Channel charge under velocity saturation: an exact two-site model

1. Premises and conventions

The system is a model n-channel MOSFET with an In0.53Ga0.47As channel of length L = 0.2 μm. The source is at x = 0 and is the reference for all voltages; the drain end of the channel is at x = L. V(x) is the channel potential, with V(0) = 0 and V(L) = VD, and E = dV/dx ≥ 0 is the magnitude of the lateral field.

Four premises define the model.

• Gradual channel with α = 1: the mobile charge per area is −Cox (Vov − V). Here Vov = VGS − VT is the overdrive, and VT and Cox are constants.
• Velocity law: electrons drift towards the drain at speed v = μE/(1 + E/Ec), with μ and Ec constant. The speed approaches μEc as E grows.
• Saturation: for VDS above the value VDsat that maximises the current, the channel keeps the current and the charge it has at VD = VDsat, and its length stays L.
• Quasi-static operation: at each instant the charge is the steady-state charge for the instantaneous voltages.

With channel width W, the total gate capacitance over the channel is C = W L Cox. The electron charge in the channel is QI, which is negative. The split of QI uses the weight x/L by definition: QD is the integral of the charge times x/L, and QS = QI − QD is the rest.

The aim is to find the smallest set of charge sites, with bias-independent constants, that gives QI and QD exactly at saturation.

2. Current and saturation voltage

The drain current I is the same at every x:

I = W Cox (Vov − V) μE/(1 + E/Ec).

Multiply by 1 + E/Ec, put E = dV/dx and integrate from source to drain:

I (L + VD/Ec) = μ W Cox (Vov VD − VD²/2).

Write Vc = Ec L. Then

I = μ Cox (W/L) (Vov VD − VD²/2)/(1 + VD/Vc).

The derivative dI/dVD has the sign of Vov Vc − Vc VD − VD²/2. This is positive at small VD and changes sign once for VD > 0, so the current has its maximum at the positive root:

VDsat = Vc (s − 1), with s = √(1 + 2Vov/Vc).

The root condition can also be written as

VDsat² = 2Vc (Vov − VDsat).

Hence VDsat is smaller than Vov, and mobile charge remains at the drain end. Inserting the condition into the current gives I = W Cox μEc (Vov − VDsat).

3. The potential profile at saturation

Solve the local current equation for dx and insert the saturation current:

dx = (dV/Ec) (VDsat − V)/(Vov − VDsat).

Integrate from the source and use the root condition. With ξ = x/L,

ξ = (V/VDsat) (2 − V/VDsat).

This is a quadratic equation for V. The root that vanishes at the source is

V = VDsat (1 − w), with w = √(1 − ξ).

The variable w runs from 1 at the source to 0 at the drain. The field is E = VDsat/(2Lw). It diverges as w → 0, while the speed there tends to μEc.

The shape of the profile has no free parameter: bias, length and Ec enter through the scale VDsat. This is why sites with fixed constants can work at every bias.

4. Why one site is too few

Let a single site carry the capacitance fraction a, sit at the relative position p, and have the potential u VDsat. Its charges are

QI = −C a (Vov − u VDsat),
QD = −C a p (Vov − u VDsat).

The continuous channel gives, from the profile above,

QI/(−C) = ∫₀¹ (Vov − VDsat + VDsat w) 2w dw = Vov − VDsat/3,
QD/(−C) = ∫₀¹ (1 − w²)(Vov − VDsat + VDsat w) 2w dw = Vov/2 − 7VDsat/30.

These integrals use ξ = 1 − w², so that an integral over ξ from 0 to 1 becomes an integral over w with the factor 2w.

Matching QI for all Vov and VDsat requires a = 1 and u = 1/3. Matching the Vov term of QD requires p = 1/2. The VDsat term of QD would then have the coefficient pu = 1/6, whereas the channel has 7/30. One site therefore cannot give both charges, and the smallest possible number is two.

5. Two sites, solved in closed form

Place two sites on the profile, at w₁ and w₂, with capacitance fractions a₁ and a₂. The integrand for QI has degree 1 in w, and the integrand for QD has degree 3, both apart from the factor 2w. The sites reproduce both integrals if the sums a₁w₁ⁿ + a₂w₂ⁿ equal the channel averages of wⁿ for n = 0, 1, 2, 3. These averages are 2/(n + 2):

1, 2/3, 1/2, 2/5.

There are four conditions for four unknowns. Let w₁ and w₂ be the roots of w² − σw + π = 0, where π here denotes the product of the roots. Multiply this equation by 1 and by w, and sum over the sites with their fractions:

1/2 − 2σ/3 + π = 0,
2/5 − σ/2 + 2π/3 = 0.

The solution is σ = 6/5 and π = 3/10. Hence

w₁ = (6 + √6)/10, w₂ = (6 − √6)/10.

The conditions for n = 0 and n = 1 then fix the fractions:

a₁ = 1/2 + √6/18, a₂ = 1/2 − √6/18.

The positions are ξⱼ = 1 − wⱼ², and the potentials are Vⱼ = VDsat (1 − wⱼ). In numbers:

Site 1: fraction 0.6361, position x/L = 0.2861, potential V₁/VDsat = 0.1551.
Site 2: fraction 0.3639, position x/L = 0.8739, potential V₂/VDsat = 0.6449.

6. The charges of the two-site model

Each site holds the charge qⱼ = −C aⱼ (Vov − Vⱼ). Summing the charges, first without and then with the factor ξⱼ, gives

QI = q₁ + q₂ = −C (Vov − VDsat/3),
QD = ξ₁q₁ + ξ₂q₂ = −C (Vov/2 − 7VDsat/30).

These are the channel integrals of section 4, term by term. The agreement holds for every positive Vov and Vc, because the four sums were matched independently of bias. The source part follows by subtraction:

QS = −C (Vov/2 − VDsat/10).

7. The gate capacitance

All charge in the structure other than the gate charge and QI is taken as independent of the gate voltage. Charge neutrality then gives Cgg = −dQI/dVGS at fixed source, drain and body voltages. In saturation VDsat follows the gate, with dVDsat/dVov = 1/s. Therefore

Cgg = C [1 − 1/(3s)] = C [1 − 1/(3√(1 + 2Vov/(Ec L)))].

The two sites show where this comes from. Site j contributes

cⱼ = C aⱼ [1 − (1 − wⱼ)/s].

A gate step raises the overdrive at both sites by the same amount, but it also raises the local channel potential by the fraction (1 − wⱼ)/s of the step. That rise subtracts from the charge response. A larger s weakens the subtraction at both sites, so Cgg moves towards C.

8. Numbers for the 0.2 μm channel

The assumed parameters of the model are Ec = 1 V/μm, Vov = 0.4 V, W = 10 μm and Cox = 2 μF/cm². The mobility is not needed for the charges. The derived scales are

C = 40.0 fF,
Vc = Ec L = 0.200 V,
s = 2.236,
VDsat = 0.2472 V.

The two sites then have these values:

Site 1: V₁ = 0.03833 V, E₁ = 0.7314 V/μm, v₁/(μEc) = 0.4224, q₁ = −9.202 fC.
Site 2: V₂ = 0.1594 V, E₂ = 1.741 V/μm, v₂/(μEc) = 0.6351, q₂ = −3.502 fC.

Current continuity is a direct check on the sites. The product (Vov − Vⱼ) vⱼ/(μEc) must equal Vov − VDsat. It is 0.1528 V at site 1 and 0.1528 V at site 2, and Vov − VDsat is 0.1528 V.

The charges compare as follows.

QI: two-site sum −12.70 fC; channel integral −12.70 fC.
QD: two-site sum −5.693 fC; channel integral −5.693 fC.

The channel integrals in this comparison are evaluated numerically from the current equation, without using the two sites. The single site with a = 1, u = 1/3 and p = 1/2 would give the same QI, but QD = −6.352 fC. Its magnitude is too large by C VDsat/15 = 0.659 fC.

The site capacitances are c₁ = 23.68 fF and c₂ = 10.36 fF. Their sum is Cgg = 34.04 fF, or 0.8509 of C.

9. From the long-channel limit to full velocity saturation

Since Vov = Vc (s² − 1)/2 and VDsat = Vc (s − 1), the fraction of the charge assigned to the drain depends on s alone:

QD/QI = (15s + 1)/[10(3s + 1)].

Its derivative with respect to s is 6/[5(3s + 1)²], which is positive. The fraction and Cgg/C therefore both rise as Vov/(Ec L) rises.

For Vov/(Ec L) → 0, s → 1 and VDsat/Vov = 2/(s + 1) → 1. Then Cgg/C → 2/3 and QD/QI → 2/5.

For Vov/(Ec L) → ∞, s → ∞ and VDsat/Vov → 0. Both sites then have nearly the same overdrive, Cgg → C and QD/QI → 1/2. The split becomes equal because the mean of x/L over a uniform charge is 1/2.

Two further assumed lengths, with Ec and Vov unchanged, place the 0.2 μm channel between these limits:

L = 2 μm: s = 1.18, Cgg/C = 0.718, QD/QI = 0.412.
L = 0.2 μm: s = 2.24, Cgg/C = 0.851, QD/QI = 0.448.
L = 0.02 μm: s = 6.40, Cgg/C = 0.948, QD/QI = 0.480.

In each line C is the gate capacitance for that length, so the ratios compare the shape of the charge and not the gate area.

The passage from the long-channel limit to full velocity saturation is plotted as Cgg/C and QD/QI against Vov/(Ec L), with the three lengths marked for Ec = 1 V/μm and Vov = 0.4 V. Cgg/C climbs from near 2/3 towards 1, while QD/QI changes much less, from near 2/5 towards 1/2.

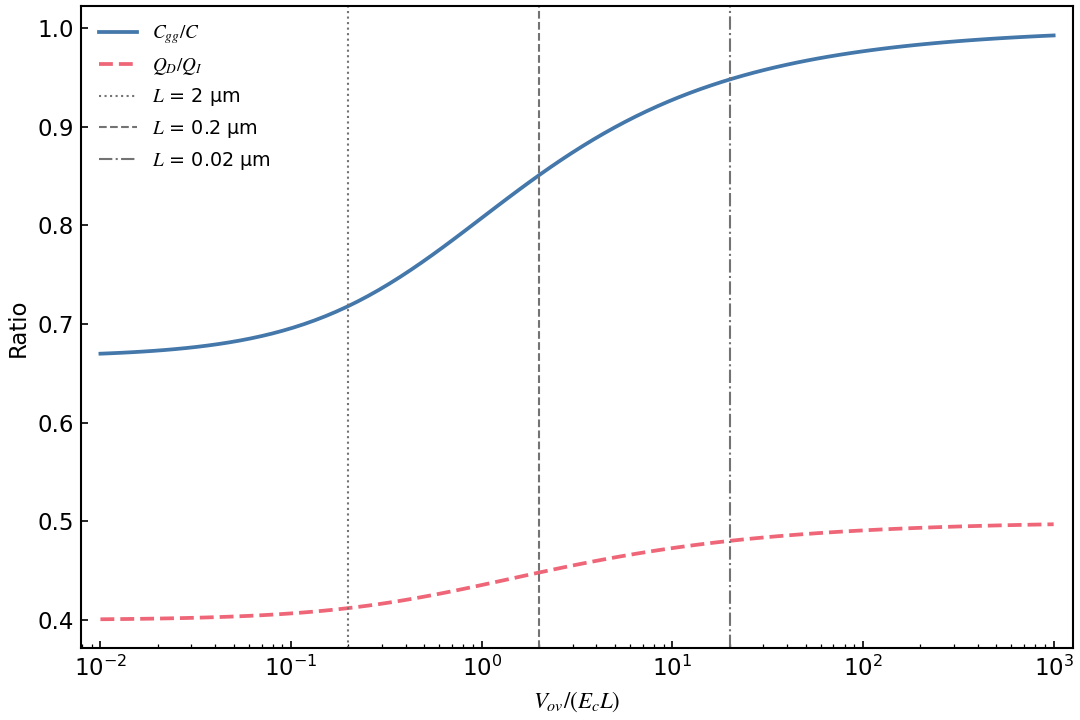

10. Exercise

Find the overdrive at which Cgg/C = 5/6 in the 0.2 μm channel, and the corresponding charge split.

Solution. The condition 1 − 1/(3s) = 5/6 gives s = 2. From Vov = Vc (s² − 1)/2 the overdrive is 3Vc/2 = 0.300 V. The saturation voltage is VDsat = Vc = 0.200 V, and QD/QI = 0.443.